SOLUTION KEY: BIPARTITE BOLTZMANN MACHINE, BOTH LAYERS CLOCKED TOGETHER

Question. Two visible p-bits v₁, v₂ and one hidden p-bit u take the values ±1. Each visible bit is coupled to u with strength J; there are no biases. J includes the inverse temperature, and the model assumes J = 2. At each clock step all bits are redrawn independently from the present state, bit i taking the value +1 with probability exp(Iᵢ)/(2 cosh Iᵢ). The inputs are I = Ju for each visible bit and I = J(v₁ + v₂) for the hidden bit. Find the stationary probability that v₁ = u.

WRONG ATTEMPT (the answer below is incorrect)

W1. Each bit favours the sign of its input.
W2. At strong coupling every start therefore settles into (v₁, v₂, u) = (+,+,+) or (−,−,−).
W3. These are the minima of E = −Ju(v₁ + v₂), so the stationary law is π ∝ exp(−E).
W4. Hence P(v₁ = u) = 1/(1 + exp(−2J)) = 0.982. WRONG.

SYMPTOM

Start from (+,+,−). The visible inputs are −J and the hidden input is +2J, so the favoured next state is (−,−,+). Its probability is

[1/(1 + exp(−2J))]² · 1/(1 + exp(−4J)) = 0.964.

From (−,−,+) the same probability leads back to (+,+,−). The state alternates with period two instead of settling. An aligned state reproduces itself with exactly this probability too, so the dynamics does not prefer alignment.

FAULTY LINE

W2 omits the alternating pair. W3 builds on it and infers a law from energy minima without checking that the update preserves that law.

MENDED DERIVATION

R1. For general p-bits mᵢ = ±1, let Iᵢ(m) = Σⱼ Jᵢⱼmⱼ + hᵢ, with J symmetric and J, h finite and including the inverse temperature. One synchronous step has

P(m→m′) = Πᵢ exp[mᵢ′Iᵢ(m)] / [2 cosh Iᵢ(m)].

R2. Try w(m) = exp(Σᵢ hᵢmᵢ) Πᵢ 2 cosh Iᵢ(m). The cosh factors cancel:

w(m)P(m→m′) = exp[Σᵢ hᵢ(mᵢ + mᵢ′) + Σᵢⱼ mᵢ′Jᵢⱼmⱼ].

Since J is symmetric, exchanging m and m′ changes nothing. This is detailed balance, so w is stationary. Every P(m→m′) is positive, so the normalised law is unique.

R3. In this machine h = 0 and w = (2 cosh Ju)² · 2 cosh[J(v₁ + v₂)]. As cosh is even, the first factor is constant. Normalising,

π(v₁, v₂, u) = cosh[J(v₁ + v₂)] / [4(1 + cosh 2J)].

This does not depend on u: the hidden bit is fair and independent of the visible layer. Therefore

P(v₁ = u) = 1/2. CORRECT.

R4. The alternation appears in the averages. Put t = tanh J, T = tanh 2J and s = (v₁ + v₂)/2. One step gives ⟨s′⟩ = t⟨u⟩ and ⟨u′⟩ = T⟨s⟩. The combination D = √T s − √t u then obeys

⟨D′⟩ = −λ⟨D⟩, λ = √(tT).

Its sign reverses at each step, and its size falls by a factor e in −1/ln λ = 53.6 steps. As J → ∞, λ → 1 and this time diverges.

SIZE OF THE ERROR

At J = 2:

Quantity | Wrong | Correct
P(v₁ = u) | 0.982 | 1/2
P(alternating pair) | 3.24 × 10⁻⁴ | 0.482

The pair entries are exp(−2J)/[2(1 + cosh 2J)] and cosh 2J/[2(1 + cosh 2J)]. The wrong answer overstates P(v₁ = u) by (tanh J)/2 = 0.482.

J runs from 0 to 3 in the plot of P(v₁ = u), with all biases held at zero. The wrong answer agrees with the correct 1/2 only at J = 0 and climbs towards 1 as the coupling grows, while the correct value stays at 1/2 throughout.

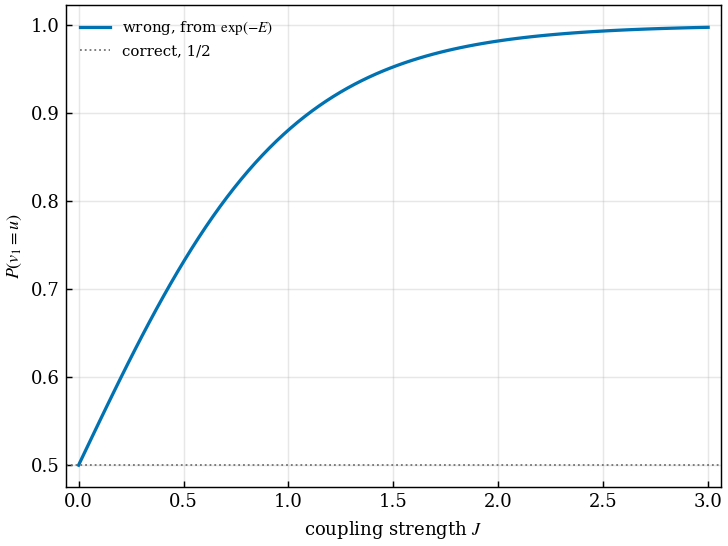

